Radial WKB quantisation of the Dirac equation with the spin–orbit phase

1. Statement

Conventions. An electron of mass m moves in a central field with potential energy V(r). Its energy W includes the rest energy mc², and a prime denotes d/dr. A stationary state has the upper component (P/r)Ω(κ) and the lower component i(Q/r)Ω(−κ), where Ω is a spherical spinor. With l the orbital quantum number of the upper component, κ = −(l + 1) for j = l + 1/2 and κ = l for j = l − 1/2. The real radial functions obey

P′ = −(κ/r)P + AQ,   Q′ = (κ/r)Q − BP,   (1)

where A = (W − V + mc²)/(ħc) and B = (W − V − mc²)/(ħc). Define the radial wave number q and the function w by

q² = AB − κ²/r² = [(W − V)² − m²c⁴]/(ħc)² − κ²/r²,   (2)

w = (1/2r)[V′/(W − V + mc²) − 1/r] = −(1/2r)(A′/A + 1/r).   (3)

The two forms of w agree because A′ = −V′/(ħc).

Premises.

(a) The product rV is smooth for r ≥ 0 and equals −Zαħc at the origin, where α is the fine-structure constant and 0 < Zα < |κ|. The potential vanishes at infinity, and |W| < mc². A bound state decays at infinity and behaves as r^γ at the origin, with γ = (κ² − Z²α²)^(1/2).

(b) A > 0 for all r.

(c) The function q² has two simple zeros r₁ < r₂, the turning points. It is positive between them and negative elsewhere.

Orders are counted by replacing ħ with εħ and κ with κ/ε, so that W, V and the angular momentum ħκ stay fixed as ε → 0. Then A, B, κ/r and q are of order 1/ε, while w, A′/A and κw/q are of order 1. At the end ε is set equal to 1.

The rule. Up to terms that vanish with ε, the bound-state energies satisfy

∫ (q + κw/q) dr = π(n_r + 1/2),   (4)

where the integral runs from r₁ to r₂ and n_r is the number of nodes of P in 0 < r < ∞. The left side is written J + Θ. Here J = ∫ q dr is the radial action between the turning points in units of ħ, and Θ = ∫ (κw/q) dr is the spin–orbit phase.

Contour form. For an analytic potential, under the premises of Section 3, the rule reads

(1/2i) ∮ (σ − κw/σ) dr = π(n_r + 1/2),   σ² = −q².   (5)

The contour encircles both turning points counterclockwise, and σ is the branch that is negative where the contour crosses the real axis on the right. Form (5) reduces to (4) under premise (c). It remains defined when the turning points coincide or form a complex-conjugate pair.

Coulomb field. For V = −Zαħc/r the rule gives the Dirac–Coulomb spectrum,

W = mc²[1 + Z²α²/(γ + n − |κ|)²]^(−1/2),   n = n_r + l + 1.   (6)

2. First derivation: a second-order equation and Airy matching

Step 1. Elimination of Q. By premise (b) the first of equations (1) can be solved for Q at every r:

Q = (P′ + κP/r)/A.

Insert this in the second equation and multiply by A:

P″ + (κ/r)P′ − (κ/r²)P − (A′/A)(P′ + κP/r) = (κ/r)(P′ + κP/r) − ABP.

The terms (κ/r)P′ cancel. The terms AB − κ²/r² form q², and by (3) the terms −κ/r² − κA′/(rA) form 2κw. Hence

P″ − (A′/A)P′ + (q² + 2κw)P = 0.   (7)

Step 2. Removal of the first derivative. Put P = A^(1/2)u. Since A is positive, u has the same nodes as P. The terms in u′ cancel, and (7) becomes

u″ + K²u = 0,   K² = q² + 2κw + R,   (8)

with R = (1/2)A″/A − (3/4)(A′/A)². No approximation has been made so far. The three terms of K² are of order 1/ε², 1/ε and 1.

Step 3. The allowed region. For any positive function p(r), two differentiations show that u = p^(−1/2) sin(∫ p dr + constant) obeys u″ = [−p² + p^(1/2)(p^(−1/2))″]u. This u solves (8) if

p² = K² + p^(1/2)(p^(−1/2))″.   (9)

The last term does not change when p is multiplied by a constant. Away from the turning points it is therefore of order 1, like R. Thus p² = q² + 2κw + O(1), and the square root is

p = q + κw/q + O(ε).   (10)

The term κw/q adds a phase of order 1 and must be kept. The remainder adds a phase that vanishes with ε. In the amplitude, p may be replaced by q.

Step 4. The forbidden regions. Where q² is negative, the same construction with exponentials gives

u ∝ |q|^(−1/2) exp[± ∫ (|q| − κw/|q|) dr].   (11)

For r > r₂ the bound state takes the lower sign. Near the origin, premise (a) gives A ≈ Zα/r and |q| ≈ γ/r. The product rA is smooth and positive there, so w = −(rA)′/(2r²A) grows no faster than 1/r, and κw/|q| stays bounded. The factors A^(1/2) and |q|^(−1/2) cancel each other's powers of r, and (11) gives P ∝ r^(±γ). For r < r₁ the bound state therefore takes the upper sign, and it then has the power required by premise (a). On both sides the solution falls off with distance from the allowed region.

Step 5. Passage through a turning point. Put x = r − r₁, let F > 0 be the slope of q² at r₁, and let w₁ = w(r₁). Near r₁ equation (8) becomes

u″ + (Fx + 2κw₁)u = 0.

Its solution that falls off towards negative x is the Airy function Ai(−z), with z = F^(1/3)(x + 2κw₁/F). Since F is of order 1/ε², the Airy length F^(−1/3) is of order ε^(2/3), and the displacement 2κw₁/F is of order ε. For large positive z,

Ai(−z) ≈ π^(−1/2) z^(−1/4) sin[(2/3)z^(3/2) + π/4].

Take x in the range ε^(2/3) ≪ x ≪ ε^(2/5). The lower bound makes z large. The upper bound makes the phase due to the curvature of q², of order x^(5/2)/ε, small. Expansion in the displacement gives

(2/3)z^(3/2) = (2/3)F^(1/2)x^(3/2) + 2κw₁(x/F)^(1/2) + O(εx^(−1/2)).   (12)

With q = (Fx)^(1/2), the first term is the integral of q from r₁ to r, and the second is the integral of κw₁/q over the same interval. The remainder vanishes with ε in the chosen range. The displacement of the Airy function is thus accounted for by the integrable singularity of κw/q, and the lower limit of the integral stays at the zero of q². Matching to Step 3 gives

u = C₁ q^(−1/2) sin(φ₁ + π/4),   (13)

where C₁ is a constant and φ₁ is the integral of q + κw/q from r₁ to r.

Step 6. Matching of the two sides. The same argument at r₂, with x = r₂ − r, gives u = C₂ q^(−1/2) sin(φ₂ + π/4), where φ₂ is the integral of q + κw/q from r to r₂. Since φ₁ + φ₂ = J + Θ,

sin(φ₂ + π/4) = sin[(J + Θ + π/2) − (φ₁ + π/4)].

This is a constant multiple of sin(φ₁ + π/4) when sin(J + Θ + π/2) = 0. Write that condition as J + Θ + π/2 = (N + 1)π with an integer N, so that J + Θ = π(N + 1/2).

Step 7. The meaning of N. Between the turning points the argument of the sine in (13) rises from π/4 to Nπ + 3π/4. It passes the N values π, 2π, …, Nπ, each of which gives a node. The exponentials (11) have no zeros, and Ai(−z) has none for z ≤ 0. Therefore u, and with it P, has N nodes. So N = n_r, which proves (4).

3. Second derivation: the component ratio and the argument principle

This route works with the first-order system (1) in the complex r plane. It uses neither equation (8) nor a connection formula.

Let V be analytic in a simply connected region that excludes the origin and contains two zeros r₁ and r₂ of q², no further zero of q², and no zero of A. Let C be a counterclockwise loop in this region around both zeros, at a distance from them that stays finite as ε → 0. Two premises concern the solution. The zeros of P inside C are its n_r real nodes, with no zero on C. Along C the ratio Q/P has an asymptotic expansion in powers of ε that holds uniformly.

Step 1. Counting the nodes. The coefficients of (1) are analytic in the region, so P and Q are analytic there. A zero of P is simple: if P′ vanished with P, the first of equations (1) would give Q = 0, and the solution would vanish identically. The argument principle then gives

∮ (P′/P) dr = 2πi n_r.   (14)

Step 2. The equation for the ratio. Put y = Q/P. Equations (1) give P′/P = −κ/r + Ay and Q′/P = κy/r − B. Since y′ = Q′/P − yP′/P, the ratio obeys the Riccati equation

y′ = 2κy/r − B − Ay².   (15)

Every coefficient on the right is of order 1/ε. Insert y = y₀ + y₁ + …, with y₀ of order 1 and y₁ of order ε.

Step 3. Leading order. At order 1/ε the derivative drops out, which leaves Ay₀² − 2κy₀/r + B = 0. Its roots are

Ay₀ = κ/r + σ,   σ² = κ²/r² − AB = −q².   (16)

At this order P′/P = σ. A bound state grows with r to the left of the turning points and decays to the right of them. So σ must be positive at the left crossing of C with the real axis and negative at the right crossing.

One branch meets both conditions. Write q² = (r − r₁)(r₂ − r)g(r), where g is analytic, free of zeros in the region and positive on its real segment. Take

σ = −g^(1/2)[(r − r₁)(r − r₂)]^(1/2),

with the cut on the straight segment from r₁ to r₂ and with the last root behaving as r at large r. That root is positive on the real axis to the right of the cut and negative to the left. Hence σ has the required signs, and it is single-valued on C.

Step 4. Next order. The terms of order 1 in (15) are

y₀′ = 2κy₁/r − 2Ay₀y₁ = −2σy₁,

so that Ay₁ = −Ay₀′/(2σ). Differentiation of y₀ = (κ/r + σ)/A gives

Ay₀′ = −κ/r² − (κ/r)(A′/A) + σ′ − σA′/A = 2κw + σ′ − σA′/A,

where (3) has been used. The function w thus arises here from the change with r of the local ratio of the two components. Collecting both orders in P′/P = −κ/r + Ay gives

P′/P = σ − κw/σ − σ′/(2σ) + (1/2)A′/A + O(ε).   (17)

Step 5. Integration around C. The term (1/2)A′/A contributes nothing, because A is analytic and has no zero inside C. For the third term,

σ′/σ = g′/(2g) + 1/[2(r − r₁)] + 1/[2(r − r₂)].

The first part is analytic inside C, and each of the two poles has residue 1/2. So ∮ (σ′/σ) dr = 2πi, and the third term of (17) contributes −πi. Equation (14) becomes

∮ (σ − κw/σ) dr − πi = 2πi n_r,

up to terms that vanish with ε. Division by 2i gives (5).

Step 6. Return to the real axis. The integrand of (5) is analytic between C and the cut, so the contour may be shrunk onto the cut. For real turning points, σ = +iq on the lower edge, which is traversed from r₁ to r₂. On the upper edge σ = −iq, and the direction is reversed. Each edge therefore contributes i∫ (q + κw/q) dr. The small circles around the end points contribute amounts proportional to the square root of their radius, which vanish in the limit. The loop integral equals 2i(J + Θ), which proves (4).

Step 7. A form for any position of the turning points. Put r = (r₁ + r₂)/2 + b cos θ along the cut, with b = (r₂ − r₁)/2. Then (r − r₁)(r₂ − r) = b² sin²θ, and the two parts of (5) are

J = b² ∫ g^(1/2) sin²θ dθ,   Θ = κ ∫ w g^(−1/2) dθ,   (18)

with θ from 0 to π. The replacement θ → π − θ shows that both integrals are even in b. They are therefore analytic functions of b², and they stay real when b² passes through zero to negative values, where the turning points are complex conjugates.

4. What each route assumes

Both routes start from the one-particle equations (1) with a central potential energy V. Both count ħκ as a classical quantity. This places κ²/r² in q² and the term linear in κ one order lower, in Θ. Both need A to be free of zeros where they work: the first divides by A to eliminate Q, and the second divides by A in (16). Both involve a single pair of turning points, and both are expansions for ε → 0.

The first route stays on the real axis. It uses derivatives of V up to the third, through R and (9), and it needs no analytic continuation. It requires real, simple turning points whose distance is large compared with the Airy lengths, so that the two matching ranges exist. This means that J is large. It also requires the forbidden regions to extend to the origin and to infinity, so that (11) fixes the solution on each side. The term 1/2 in the rule is the sum of two Airy phases π/4, divided by π. The identification of the integer with the number of nodes is a result, read off from the wave function (13).

The second route requires an analytic potential and a loop that separates the two turning points from the origin, the zeros of A and any further zeros of q². It takes as premises that the expansion of Q/P holds all along the loop and that P has no non-real zeros inside it. The number of nodes enters at the start, through (14). The term 1/2 comes from the winding of σ around the pair of turning points. Since the loop keeps away from these points, they need not be real or separated, and J need not be large. Levels with b² ≤ 0 rest on this route.

5. The two parts of the phase

The two terms of w split the phase into Θ = Θ_L + Θ_V, with

Θ_L = −(κ/2) ∫ dr/(r²q),   Θ_V = (κ/2) ∫ V′ dr/[rq(W − V + mc²)].

From (2), ∂q/∂κ = −κ/(r²q), and q vanishes at the limits. Hence Θ_L = (1/2)∂J/∂κ. This is the first-order change of J when κ is replaced by κ + 1/2. For either sign of κ, (κ + 1/2)² = (l + 1/2)², so Θ_L converts the centrifugal term from j + 1/2 to l + 1/2 at this order.

The part Θ_V shifts a level by δW = −Θ_V/(∂J/∂W) in first order. The classical radial velocity is v = ħc²q/(W − V), and with dt = dr/v one has ∂J/∂W = ∫ dt/ħ. Writing ⟨…⟩ for the time average over the radial motion gives

δW = −(ħ²c²κ/2) ⟨V′/[r(W − V)(W − V + mc²)]⟩.   (19)

For V′ > 0 this lowers the level with j = l − 1/2 and raises the level with j = l + 1/2. When W − V is close to mc², it becomes −ħ²κ⟨V′/r⟩/(4m²c²). The Pauli spin–orbit energy is ⟨V′/r⟩ L·S/(2m²c²), with L·S = −ħ²(κ + 1)/2. The two expressions differ by the replacement of κ + 1 with κ, a change of relative order ε.

6. The Coulomb field

Put a = Zα, k = W/(ħc), k₀ = mc/ħ and λ = (k₀² − k²)^(1/2). For V = −aħc/r,

r²q² = −λ²r² + 2akr − γ² = λ²(r − r₁)(r₂ − r),

so that r₁ + r₂ = 2ak/λ² and r₁r₂ = γ²/λ². With X = (r − r₁)(r₂ − r) and a constant r₀ ≥ 0, two elementary integrals between the turning points are

∫ X^(1/2) dr/r = π[(r₁ + r₂)/2 − (r₁r₂)^(1/2)],
∫ dr/[(r + r₀)X^(1/2)] = π[(r₁ + r₀)(r₂ + r₀)]^(−1/2).   (20)

The first gives J. For the phase, rA = (k + k₀)(r + r₀) with r₀ = a/(k + k₀), so that w = −1/[2r(r + r₀)]. The second integral then gives

Θ = −πκ/{2λ[(r₁ + r₀)(r₂ + r₀)]^(1/2)}.

The polynomial r²q² = (rA)(rB) − κ² has the value −κ² at r = −r₀, where rA vanishes. Its factored form has the value −λ²(r₁ + r₀)(r₂ + r₀) there. The denominator of Θ is therefore 2|κ|, and

J = π(ak/λ − γ),   Θ = −(π/2) sgn κ.   (21)

The second integral (20) with r₀ = 0 gives Θ_L = −πκ/(2γ), so that Θ_V = (π/2)(κ/γ − sgn κ).

The rule now reads ak/λ = γ + ν, where ν = n_r for κ < 0 and ν = n_r + 1 for κ > 0. In both cases ν = n − |κ|, with n = n_r + l + 1. Squaring and using λ² = k₀² − k² gives k = k₀[1 + a²/(γ + ν)²]^(−1/2), which is (6). For κ < 0 and n_r = 0 the action J is zero. The turning points then coincide, and the phase Θ = π/2 satisfies the rule by itself.

7. Levels near a circular orbit

Define T(r) = (m²c⁴ + ħ²c²κ²/r²)^(1/2) and U = V + T. Then

q² = (W − U)(W − V + T)/(ħc)².

The second factor is positive by premise (b), so the turning points are the solutions of U = W. Let U have a minimum W_c at r_c, with U″ > 0. This is the energy of the circular orbit with angular momentum ħ|κ|. With M = T(r_c)/c² and ω = [U″(r_c)/M]^(1/2), the neighbourhood of the minimum has

q² ≈ (2M/ħ²)[W − W_c − Mω²(r − r_c)²/2].

Thus b² = 2(W − W_c)/(Mω²) and g^(1/2) = Mω/ħ to leading order. Equations (18) give

J = π(W − W_c)/(ħω),   Θ = Θ₀ = πħκw(r_c)/(Mω),   (22)

with w evaluated at the energy W_c. The rule becomes

W = W_c + ħω(n_r + 1/2 − Θ₀/π).   (23)

For n_r of order 1, W − W_c is of order ε. The terms dropped in (22) are of order (W − W_c)²/ε in J and W − W_c in Θ. They vanish with ε, like the terms omitted from the rule itself.

If n_r = 0 and Θ₀ > π/2, the level (23) lies below W_c. Then b² is negative and there is no classically allowed interval. Such a level is a solution of the contour form (5), with J < 0.

8. Inner shells of mercury in a Thomas–Fermi model

Take one electron in the field of a neutral atom with Z = 80, for which Zα = 0.584. The nucleus is assumed to be a point charge, and the Thomas–Fermi screening function is assumed to have the form (1 + r/r_s)^(−2):

V = −Zαħc/[r(1 + r/r_s)²].   (24)

All energies below belong to this model potential. The length r_s is fixed by requiring the Thomas–Fermi density (2m|V|)^(3/2)/(3π²ħ³) to hold Z electrons. The integral of t^(1/2)(1 + t)^(−3) over t > 0 is π/8, so the requirement is (2Zr_s/a₀)^(3/2)/6 = Z, where a₀ is the Bohr radius. This gives

r_s = [9/(2Z)]^(1/3) a₀ = 0.383 a₀.

Premise (a) holds for every κ because Zα < 1, and premise (b) holds because V is negative.

For the nodeless levels with κ = −1, −2 and −3, equation (22) gives Θ₀/π = 0.5015, 0.5185 and 0.5851. Each exceeds 1/2, so these three levels have complex turning points and are computed from (23). The other six levels with n ≤ 3 are computed as roots of (4).

The test for complex turning points, Θ₀ > π/2, is shown for the three nodeless levels by plotting Θ₀/π from (22) against Z in the potential (24), with r_s following Z. In the Coulomb field the phase is exactly π/2 and the turning points coincide; screening raises it above this value, so that by (23) each level lies below the energy W_c of its circular orbit. The excess is smallest for 1s₁/₂, grows with |κ| as the orbit reaches further into the screening cloud, and falls as Z increases.

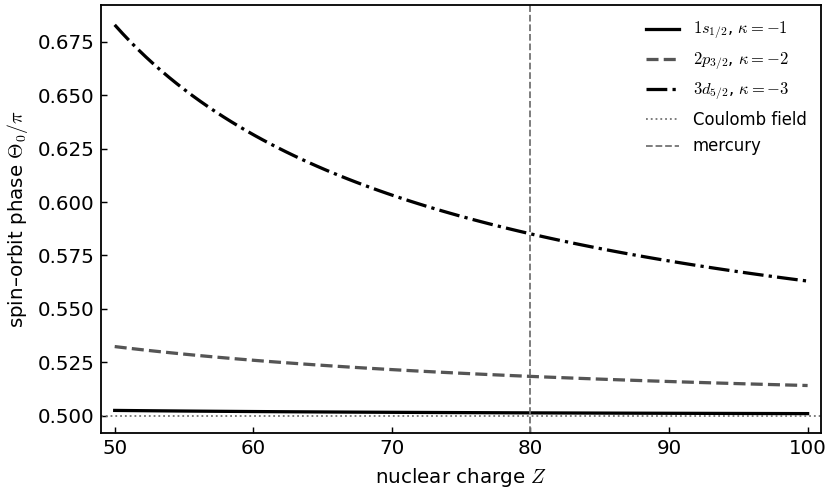

For comparison, equations (1) are also solved as a matrix eigenvalue problem. P and Q are each expanded in 20 functions, r^γ exp(−ζr) times the Laguerre polynomials in 2ζr of index 2γ and degrees 0 to 19, with the assumed scale ζ = 0.4 Z/a₀. The screening part of V is evaluated as a function of the matrix of r. Without screening, these matrices reproduce (6) for all nine levels to one part in a million of the binding energy. For κ > 0 they have one further eigenvalue, which without screening equals the lowest level of −κ. It has no counterpart in (6) for that κ and is discarded.

The table gives the phases and the binding energies mc² − W. The last column is the excess of the binding energy from the rule over that from the matrix.

Level | κ | n_r | Equation | Θ/π | Θ_V/π | Rule (keV) | Matrix (keV) | Difference (%)
1s₁/₂ | −1 | 0 | (23) | 0.5015 | -0.1155 | 85.441 | 85.431 | 0.011
2s₁/₂ | −1 | 1 | (4) | 0.5079 | -0.1154 | 15.594 | 15.577 | 0.11
2p₁/₂ | 1 | 0 | (4) | -0.5081 | 0.1154 | 15.224 | 15.205 | 0.12
2p₃/₂ | −2 | 0 | (23) | 0.5185 | -0.0218 | 13.103 | 13.083 | 0.16
3s₁/₂ | −1 | 2 | (4) | 0.5210 | -0.1152 | 3.707 | 3.691 | 0.43
3p₁/₂ | 1 | 1 | (4) | -0.5217 | 0.1152 | 3.483 | 3.466 | 0.49
3p₃/₂ | −2 | 1 | (4) | 0.5472 | -0.0215 | 3.005 | 2.988 | 0.55
3d₃/₂ | 2 | 0 | (4) | -0.5511 | 0.0215 | 2.577 | 2.558 | 0.74
3d₅/₂ | −3 | 0 | (23) | 0.5851 | -0.0079 | 2.470 | 2.448 | 0.91

The two binding energies agree within one per cent in the first two shells, and within three per cent in the third. The fine-structure interval between 2p₃/₂ and 2p₁/₂ is 2.120 keV from the rule and 2.122 keV from the matrix.

The levels 2s₁/₂ and 2p₁/₂ have the same κ², and hence the same function J(W). With the Coulomb phases (21), both would satisfy J = π and would coincide. Their separation in the screened field therefore comes from the departure of Θ from ±π/2. The rule places 2p₁/₂ above 2s₁/₂ by 0.370 keV, and the matrix by 0.372 keV.